# Diffusive clearing of developer solute from a resist trench

## Statement

A straight trench in a developed resist has depth $h$, width $w$ and length $L$. It is filled with liquid that carries a solute left by the developer, and from time $t=0$ its mouth is rinsed. The coordinate $z$ runs from the floor, $z=0$, to the mouth, $z=h$. The premises are the following.

- **P1.** The liquid in the trench is at rest. The solute is conserved and obeys Fick's law with a constant diffusion coefficient $D$.
- **P2.** The walls are vertical, and neither the walls nor the floor pass or bind solute.
- **P3.** At $t=0$ the concentration has the same value $c_0$ throughout the trench.
- **P4.** For $t>0$ the concentration in the plane of the mouth is held at zero.

The **mean residual fraction** $M(t)$ is the amount of solute in the trench divided by the amount at $t=0$. Under P1 to P4,

$$
M(t)=\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{e^{-(2n+1)^2t/\tau}}{(2n+1)^2},\qquad \tau=\frac{4h^2}{\pi^2D}. \tag{1}
$$

At late times $M$ approaches its first term,

$$
M_{\mathrm{late}}(t)=\frac{8}{\pi^2}\exp\left(-\frac{\pi^2Dt}{4h^2}\right). \tag{2}
$$

The relative excess $\delta=M/M_{\mathrm{late}}-1$ satisfies, for every $t\ge 0$,

$$
\frac19\,e^{-8t/\tau}<\delta(t)\le\left(\frac{\pi^2}{8}-1\right)e^{-8t/\tau}. \tag{3}
$$

## Problem 1. Reduction to one dimension

Let $c(z,t)$ be the concentration averaged over the horizontal cross-section at height $z$, and define

$$
u=\frac{c}{c_0},\qquad \zeta=\frac{z}{h},\qquad \theta=\frac{Dt}{h^2}.
$$

With subscripts $\zeta$ and $\theta$ denoting partial derivatives, show that

$$
u_\theta=u_{\zeta\zeta},\qquad u_\zeta(0,\theta)=0,\qquad u(1,\theta)=0,\qquad u(\zeta,0)=1, \tag{4}
$$

and that this problem has at most one solution.

**Solution.** By P1 the local concentration $C(x,y,z,t)$ obeys

$$
\frac{\partial C}{\partial t}=D\left(\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial y^2}\right)+D\frac{\partial^2C}{\partial z^2}.
$$

Average this equation over the cross-section. By the divergence theorem the term in parentheses becomes an integral of the normal derivative of $C$ along the walls, which vanishes by P2. The cross-section is the same at every height, so averaging commutes with $\partial/\partial z$. What remains is $\partial c/\partial t=D\,\partial^2c/\partial z^2$.

The closed floor gives $\partial c/\partial z=0$ at $z=0$. Premise P4 gives $c=0$ at $z=h$, and P3 gives $c=c_0$ at $t=0$. In the scaled variables these are the relations (4), and the residual fraction is

$$
M=\int_0^1u(\zeta,\theta)\,d\zeta. \tag{5}
$$

For uniqueness let $v$ be the difference of two solutions. It obeys the same equation and boundary conditions, and it starts from zero. Integration by parts gives

$$
\frac{d}{d\theta}\int_0^1v^2\,d\zeta=2\big[v\,v_\zeta\big]_0^1-2\int_0^1v_\zeta^2\,d\zeta\le0,
$$

because $v_\zeta$ vanishes at the floor and $v$ at the mouth. A non-negative quantity that starts at zero and cannot grow stays zero, so $v=0$.

No parameter is left in (4). Hence $M$ is a function of the single variable $Dt/h^2$. The time to reach a given residual fraction is proportional to $h^2/D$ and is independent of $w$, $L$ and $c_0$.

## Problem 2. The concentration profile

Show that the solution of (4) is

$$
u(\zeta,\theta)=\sum_{n=0}^{\infty}\frac{2(-1)^n}{\lambda_n}\cos(\lambda_n\zeta)\,e^{-\lambda_n^2\theta},\qquad \lambda_n=\frac{(2n+1)\pi}{2}. \tag{6}
$$

**Solution.** A product $X(\zeta)\,e^{-\lambda^2\theta}$ solves the diffusion equation if $X''=-\lambda^2X$. The boundary conditions require $X'(0)=0$ and $X(1)=0$. Multiplying the equation for $X$ by $X$ and integrating by parts gives

$$
\lambda^2\int_0^1X^2\,d\zeta=\int_0^1X'^2\,d\zeta.
$$

The right side is positive, since a constant $X$ with $X(1)=0$ would vanish everywhere. Therefore $\lambda^2>0$, and every mode decays. The condition at the floor selects $X=\cos\lambda\zeta$. The condition at the mouth requires $\cos\lambda=0$, whose positive roots are the $\lambda_n$ of (6).

For $m\ne n$, both $\lambda_m-\lambda_n$ and $\lambda_m+\lambda_n$ are non-zero multiples of $\pi$, so

$$
\int_0^1\cos(\lambda_m\zeta)\cos(\lambda_n\zeta)\,d\zeta=\frac{\sin(\lambda_m-\lambda_n)}{2(\lambda_m-\lambda_n)}+\frac{\sin(\lambda_m+\lambda_n)}{2(\lambda_m+\lambda_n)}=0.
$$

For $m=n$ the integral equals $1/2$. The modes belong to a regular Sturm–Liouville problem and are therefore complete among square-integrable functions on the interval. An initial profile $f(\zeta)$ thus has the expansion $f=\sum_na_n\cos(\lambda_n\zeta)$, with

$$
a_n=2\int_0^1f(\zeta)\cos(\lambda_n\zeta)\,d\zeta. \tag{7}
$$

For $f=1$ this gives $a_n=2\sin\lambda_n/\lambda_n=2(-1)^n/\lambda_n$. Attaching to each mode its factor $e^{-\lambda_n^2\theta}$ yields (6). For $\theta>0$ these factors make the series and its derivatives converge uniformly in $\zeta$, so it may be differentiated and integrated term by term.

The slowest mode, $\cos(\pi z/2h)$, is a quarter of a wave, with its crest at the floor and its node at the mouth. Its wavelength is $4h$ and its decay rate is $D(2\pi/4h)^2=1/\tau$. Mode $n$ decays $(2n+1)^2$ times as fast.

## Problem 3. Residual fraction and mean exit time

Prove (1). Show that the mean time at which the solute leaves the trench is

$$
\bar t=\frac{h^2}{3D}=\frac{\pi^2}{12}\,\tau. \tag{8}
$$

**Solution.** The depth average of mode $n$ is $\int_0^1\cos(\lambda_n\zeta)\,d\zeta=(-1)^n/\lambda_n$. When (6) is inserted in (5), the two alternating signs cancel:

$$
M=\sum_{n=0}^{\infty}p_n\,e^{-\lambda_n^2\theta},\qquad p_n=\frac{2}{\lambda_n^2}=\frac{8}{\pi^2(2n+1)^2}. \tag{9}
$$

Since $\lambda_n^2\theta=(2n+1)^2t/\tau$, this is (1).

The weights $p_n$ are positive. Parseval's identity for the function $f=1$ reads $1=\tfrac12\sum_na_n^2=\sum_np_n$, so they add up to one, which is the statement $\sum_n(2n+1)^{-2}=\pi^2/8$. It follows that $M$ falls strictly from 1 to 0 and that

$$
M(t)\le e^{-t/\tau}. \tag{10}
$$

The slowest mode holds the share $p_0=8/\pi^2$ of the initial load, numerically 0.8106.

The fraction of the solute that leaves between $t$ and $t+dt$ is $-(dM/dt)\,dt$. Integration by parts gives

$$
\bar t=-\int_0^\infty t\,\frac{dM}{dt}\,dt=\int_0^\infty M\,dt=\frac{h^2}{D}\int_0^1g(\zeta)\,d\zeta,
$$

where $g(\zeta)=\int_0^\infty u\,d\theta$. Integrating the diffusion equation over all $\theta$ gives $g''=u(\zeta,\infty)-u(\zeta,0)=-1$, with $g'(0)=0$ and $g(1)=0$. Thus $g=(1-\zeta^2)/2$. Its integral over the depth is $1/3$, which proves (8).

## Problem 4. The late form and the clearing time

Prove the bounds (3). For a target $\varepsilon$ with $0<\varepsilon<8/\pi^2$, define the clearing time $t_\varepsilon$ by $M(t_\varepsilon)=\varepsilon$. Show that the estimate

$$
t_\varepsilon^{(0)}=\tau\ln\frac{8}{\pi^2\varepsilon} \tag{11}
$$

obeys

$$
0<t_\varepsilon-t_\varepsilon^{(0)}<\tau\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2\varepsilon}{8}\right)^{8}. \tag{12}
$$

Show also that the concentration at the floor tends to $\pi/2$ times the mean concentration in the trench.

**Solution.** Divide (1) by (2) and use $(2n+1)^2-1=4n(n+1)$:

$$
\delta(t)=\sum_{n=1}^{\infty}\frac{e^{-4n(n+1)t/\tau}}{(2n+1)^2}.
$$

All terms are positive, and the first is $e^{-8t/\tau}/9$. This is the lower bound in (3). For $n\ge1$ no exponential exceeds $e^{-8t/\tau}$, and the coefficients add up to $\pi^2/8-1$ by Problem 3. This is the upper bound. Thus $\delta$ decreases to zero, which establishes (2) as the late form of $M$.

The upper bound gives "late" a quantitative meaning. The excess is at most a chosen tolerance $\delta_*$ once

$$
\frac{t}{\tau}\ge\frac18\ln\frac{\pi^2/8-1}{\delta_*}.
$$

For a tolerance of 0.01 the right side is 0.394.

For the clearing time write $\varepsilon=(8/\pi^2)\,e^{-t_\varepsilon/\tau}\,[1+\delta(t_\varepsilon)]$ and take logarithms:

$$
t_\varepsilon=t_\varepsilon^{(0)}+\tau\ln\big[1+\delta(t_\varepsilon)\big].
$$

The last term is positive, so $t_\varepsilon>t_\varepsilon^{(0)}$. Because $\ln(1+\delta)<\delta$ and $\delta$ decreases with time, that term is less than $\tau\,\delta(t_\varepsilon^{(0)})$. Inserting $e^{-t_\varepsilon^{(0)}/\tau}=\pi^2\varepsilon/8$ in (3) gives (12).

For $\varepsilon=1/2$, the estimate (11) is 0.4831 $\tau$, and (12) limits its error to 0.0049 $\tau$. The root of the full series is 0.4854 $\tau$. According to (11), each further factor of ten in the target adds the time $\tau\ln10$.

At the floor, the first term of (6) is $u=(4/\pi)\,e^{-t/\tau}$, and the other terms decay faster. The ratio of floor concentration to mean concentration therefore tends to $(4/\pi)/(8/\pi^2)=\pi/2$.

## Problem 5. The early form

Define $\operatorname{ierfc}\xi=\int_\xi^\infty\operatorname{erfc}\xi'\,d\xi'=e^{-\xi^2}/\sqrt\pi-\xi\operatorname{erfc}\xi$. Show that

$$
M_{\mathrm{early}}=1-2\sqrt{\frac{\theta}{\pi}}=1-\frac{4}{\pi^{3/2}}\sqrt{\frac{t}{\tau}} \tag{13}
$$

satisfies, for $\theta>0$,

$$
0<M-M_{\mathrm{early}}<4\sqrt\theta\,\operatorname{ierfc}\frac{1}{\sqrt\theta}. \tag{14}
$$

**Solution.** Consider the series

$$
u=1-\sum_{m=0}^{\infty}(-1)^m\left[\operatorname{erfc}\frac{2m+1-\zeta}{2\sqrt\theta}+\operatorname{erfc}\frac{2m+1+\zeta}{2\sqrt\theta}\right].
$$

Each term solves the diffusion equation. The sum is even in $\zeta$, so its slope vanishes at the floor. At $\zeta=1$ it telescopes to $\operatorname{erfc}0=1$, so $u$ vanishes at the mouth. For $0\le\zeta<1$ the sum tends to zero as $\theta\to0$. The series therefore solves (4), and by Problem 1 it is the same function as (6).

The integral of the bracket over $0\le\zeta\le1$ is

$$
\int_{2m}^{2m+2}\operatorname{erfc}\frac{s}{2\sqrt\theta}\,ds=2\sqrt\theta\left[\operatorname{ierfc}\frac{m}{\sqrt\theta}-\operatorname{ierfc}\frac{m+1}{\sqrt\theta}\right].
$$

In the alternating sum over $m$, the term $\operatorname{ierfc}0=1/\sqrt\pi$ occurs once and every other term twice. Hence

$$
M=1-2\sqrt{\frac\theta\pi}+4\sqrt\theta\sum_{m=1}^{\infty}(-1)^{m+1}\operatorname{ierfc}\frac{m}{\sqrt\theta}.
$$

The terms of the remaining series alternate in sign and decrease to zero in size. Its sum thus lies between zero and its first term, which is (14).

The early and late forms cross near $t=\tau/2$, and between them they follow the full series (1) closely over the whole decay, as the plot against $t/\tau$ shows. At $t=\tau/2$ the early form is low by only 0.12 % and the late form by 0.20 %. Each fails on the other's side: $M_{\mathrm{late}}$ starts from $8/\pi^2$ instead of 1, and $M_{\mathrm{early}}$ falls increasingly far below $M$ at long times.

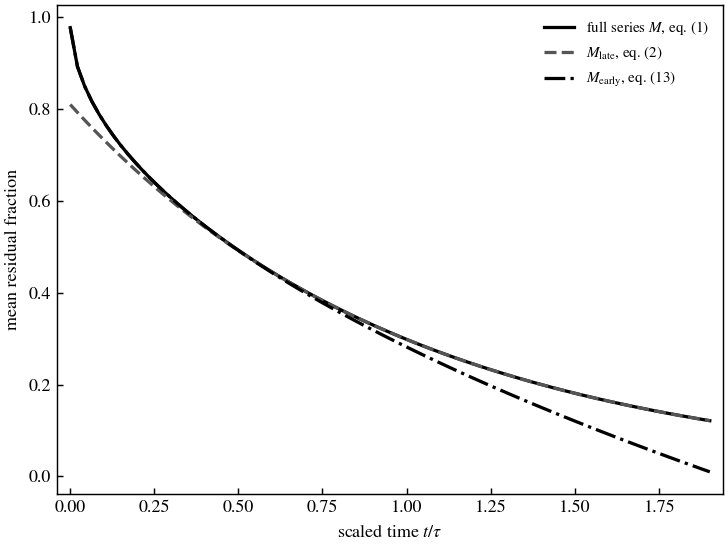

In the early form the amount removed per unit area of the mouth is $c_0h\,(1-M_{\mathrm{early}})=2c_0\sqrt{Dt/\pi}$, which does not contain the depth. By (3) and (14), both limiting forms lie below $M$. The table lists the three functions.

| $t/\tau$ | $M$, eq. (1) | $M_{\mathrm{late}}$, eq. (2) | $M_{\mathrm{early}}$, eq. (13) |
|---|---|---|---|
| 1/10 | 0.7728 | 0.7334 | 0.7728 |
| 1/4 | 0.6408 | 0.6313 | 0.6408 |
| 1/2 | 0.4926 | 0.4916 | 0.4921 |
| 1 | 0.2982 | 0.2982 | 0.2817 |
| 3/2 | 0.1809 | 0.1809 | 0.1202 |

## Problem 6. A non-uniform initial load

Replace P3 by $u(\zeta,0)=f(\zeta)$, where $f$ is non-negative and square-integrable and has mean 1, so that $c_0$ is now the initial mean concentration. Show that the late form becomes $A\,e^{-t/\tau}$, with the same $\tau$ and with

$$
A=\frac4\pi\int_0^1f(\zeta)\cos\frac{\pi\zeta}{2}\,d\zeta,\qquad 0<A<\frac4\pi. \tag{15}
$$

**Solution.** The modes and their decay rates follow from the equation and the boundary conditions, which are unchanged. The slowest mode has the amplitude $a_0$ given by (7) and the depth average $2/\pi$. It contributes $(2a_0/\pi)\,e^{-t/\tau}$ to $M$, which gives the formula for $A$.

The integral in (15) is an average of $\cos(\pi\zeta/2)$ with the weight $f$. The cosine lies strictly between 0 and 1 inside the trench, so the average does too. In particular $A$ cannot vanish, and the slowest mode dominates at late times.

The uniform load gives back $A=8/\pi^2$. The load $f=2(1-\zeta)$, concentrated toward the floor, gives $A=32/\pi^3$, or 1.03. The load $f=2\zeta$, concentrated toward the mouth, gives $A=16/\pi^2-32/\pi^3$, or 0.589. The prefactor in (2) thus rests on P3, while the time constant does not.

## Problem 7. A mouth with a finite transfer coefficient

Keep P1 to P3 and replace P4 by the condition that the outward flux at the mouth is $k$ times the concentration there, with a constant $k>0$. Define the Biot number $B=kh/D$. Show that the late form is $b_0\,e^{-t/\tau_k}$, where

$$
\tau_k=\frac{h^2}{D\mu_0^2},\qquad b_0=\frac{2B^2}{\mu_0^2\,(\mu_0^2+B^2+B)}, \tag{16}
$$

and $\mu_0$ is the smallest positive root of $\mu\tan\mu=B$. Show further that

$$
\tau+\frac{8}{\pi^2}\,\frac hk<\tau_k<\tau+\frac hk. \tag{17}
$$

**Solution.** The new condition is $-u_\zeta=Bu$ at $\zeta=1$. The floor still selects $\cos\mu\zeta$, and the mouth now requires $\mu\tan\mu=B$. There is one root $\mu_n$ in each interval $(n\pi,\,n\pi+\pi/2)$, with $n=0,1,2,\dots$ The modes again belong to a regular Sturm–Liouville problem, so they are orthogonal and complete.

Expanding the uniform load and averaging over the depth gives $M=\sum_nb_n\,e^{-\mu_n^2\theta}$, with

$$
b_n=\frac{\left(\int_0^1\cos\mu_n\zeta\,d\zeta\right)^2}{\int_0^1\cos^2\mu_n\zeta\,d\zeta}=\frac{2\sin^2\mu_n}{\mu_n\,(\mu_n+\sin\mu_n\cos\mu_n)}.
$$

At a root, $\sin^2\mu=B^2/(\mu^2+B^2)$ and $\sin\mu\cos\mu=B\mu/(\mu^2+B^2)$. Substitution gives (16).

The $b_n$ are positive and add up to one by Parseval's identity, and $\mu_n>\pi$ for $n\ge1$. The relative excess of $M$ over its first term is therefore less than

$$
\Delta(\theta)=\frac{1-b_0}{b_0}\,e^{-(\pi^2-\mu_0^2)\theta}. \tag{18}
$$

By the argument of Problem 4, for $\varepsilon<b_0$ the clearing time exceeds the estimate $\tau_k\ln(b_0/\varepsilon)$ by less than $\tau_k\Delta$, with $\Delta$ evaluated at that estimate.

To prove (17), write the partial-fraction expansion of the tangent with the weights of (9):

$$
\frac{\tan\mu}{\mu}=\sum_{n=0}^{\infty}\frac{2}{\lambda_n^2-\mu^2}=\sum_{n=0}^{\infty}\frac{p_n}{1-\mu^2/\lambda_n^2}.
$$

For $0<\mu<\lambda_0$ every term is positive. Keeping the first term gives a lower bound. Replacing every denominator by the smallest one and using $\sum_np_n=1$ gives an upper bound. At $\mu=\mu_0$ the left side equals $B/\mu_0^2$, so

$$
\frac{p_0}{\mu_0^{-2}-\lambda_0^{-2}}<B<\frac{1}{\mu_0^{-2}-\lambda_0^{-2}}.
$$

Rearranged, this is $p_0/B<\mu_0^{-2}-\lambda_0^{-2}<1/B$. Multiplication by $h^2/D$ gives (17).

Dividing (17) by $\tau$ shows that the fractional increase of the time constant lies between $2/B$ and $\pi^2/(4B)$. As $B\to\infty$, therefore, $\tau_k\to\tau$, $\mu_0\to\pi/2$ and $b_0\to8/\pi^2$, and (2) is recovered.

In the other direction, $\tan\mu_0>\mu_0$ implies $\mu_0^2<B$, that is, $\tau_k>h/k$. Together with the upper bound in (17), this shows that the ratio of $\tau_k$ to $h/k$ tends to 1 as $B\to0$. In that limit the time constant is linear in the depth and independent of $D$.

## Problem 8. The last particle

Let the solute consist of $N$ independent Brownian particles, each placed at random with uniform probability in the trench, reflected by the walls and the floor, and removed on reaching the mouth. Show that the probability $Q$ that at least one particle remains is

$$
Q(t)=1-\big[1-M(t)\big]^N\le N\,e^{-t/\tau}, \tag{19}
$$

and find the time at which $Q$ has fallen to a given value $q$.

**Solution.** The probability density of one particle obeys the diffusion equation, with zero flux at the reflecting boundaries, zero density at the absorbing mouth and a uniform initial value. These are the conditions P1 to P4, so the probability that this particle is still in the trench is $M(t)$.

By independence, the probability that all $N$ have left is $(1-M)^N$, which gives the equality in (19). Bernoulli's inequality $(1-M)^N\ge1-NM$ gives $Q\le NM$, and (10) completes the bound.

The condition $Q=q$ is equivalent to $M=\varepsilon_q$, where

$$
\varepsilon_q=1-(1-q)^{1/N}. \tag{20}
$$

For $\varepsilon_q<8/\pi^2$ the required time is given by (11) with this target, within the error bound (12). By (19), a rinse of duration $\tau\ln(N/q)$ is sufficient for $Q\le q$. This sufficient duration grows by $\tau\ln2$ when the number of particles is doubled.

## Problem 9. Surfactant micelles in a KrF resist trench

A trench in a KrF resist is 200 nm deep and is rinsed at a temperature $T$ of 295 K. Model the surfactant micelles in it as independent rigid spheres that neither break up nor merge and that satisfy P1 to P4. Their centres are taken to have the whole trench volume available. Take for $D$, throughout the trench, the Stokes–Einstein value for a no-slip sphere of radius $a$ in an unbounded Newtonian liquid of viscosity $\eta$,

$$
D=\frac{k_BT}{6\pi\eta a},
$$

where $k_B$ is Boltzmann's constant. The assumed parameters of the model are a radius of 3 nm, a viscosity of 0.001 Pa s, a trench width of 150 nm, a trench length of 5000 nm and an initial number density $c_0$ of 1.0 × 10¹⁷ cm⁻³. All results below are those of this model.

(a) Find $D$, $\tau$ and $\bar t$, and the time from which (2) holds to the tolerance 0.01.

(b) Find the residual fraction after 1 ms, and the time to reach a residual fraction of 0.001.

(c) Find the time after which the probability that any micelle remains is 0.01.

(d) Replace P4 by the condition of Problem 7, with assumed transfer coefficients of 10, 1 and 0.1 mm/s, and find the clearing time of (b) again.

**Solution.** (a) The Stokes–Einstein relation gives a diffusion coefficient of 7.20 × 10⁻¹¹ m²/s. Inserting it in (1) gives

$$
\tau=\frac{24\,\eta\,a\,h^2}{\pi k_BT},
$$

which is 0.225 ms. The time constant is thus proportional to the viscosity, to the micelle radius and to the square of the depth. By (8) the mean exit time is 0.185 ms. By Problem 4 the relative excess of $M$ over (2) stays within the tolerance from 0.0887 ms onward.

(b) After 1 ms the ratio $t/\tau$ is 4.44, so this time lies in the late range found in (a). Equation (2) gives a mean residual fraction of 0.00953. The slowest mode puts the concentration at the floor at $\pi/2$ times the mean, or 0.0150 of its initial value.

For the target 0.001, equation (11) gives 6.70 time constants, or 1.51 ms. By (12) the error of this estimate is less than 1.3 × 10⁻²⁴ $\tau$. Each further factor of ten takes another 0.518 ms.

(c) The trench initially holds $N=c_0hwL$ micelles, which is 15000. Equation (20) turns the required probability into a target residual fraction of 6.70 × 10⁻⁷, and (11) gives a time of 3.15 ms. The sufficient duration $\tau\ln(N/q)$ of Problem 8 is 3.20 ms.

(d) The velocity $D/h$ that sets the scale for $k$ is 0.360 mm/s. Solving $\mu\tan\mu=B$ for each assumed coefficient and using (16) gives the following values. The first row is the case P4.

| $k$ (mm/s) | $B$ | $\mu_0$ | $b_0$ | $\tau_k$ (ms) | $\tau_k\ln(b_0/\varepsilon)$ (ms) |
|---|---|---|---|---|---|
| $\infty$ | $\infty$ | $\pi/2$ | 0.811 | 0.225 | 1.51 |
| 10 | 27.8 | 1.52 | 0.837 | 0.242 | 1.63 |
| 1 | 2.78 | 1.17 | 0.947 | 0.405 | 2.77 |
| 0.1 | 0.278 | 0.504 | 0.998 | 2.19 | 15.1 |

In the three rows with finite $k$, the bound (18) limits the error of the last column to 4.6 × 10⁻¹¹ $\tau_k$. The largest of the three coefficients lengthens the clearing time by less than a tenth. The smallest has $B<1$ and lengthens it by a factor of 10.0. With the mouth held at zero concentration, the residual fraction of the model micelles in the 200 nm trench follows the late form $(8/\pi^2)\,e^{-t/\tau}$ to the relative tolerance 0.01 from 0.0887 ms onward. The time constant is 0.225 ms, and the residual fraction reaches 0.001 after 1.51 ms.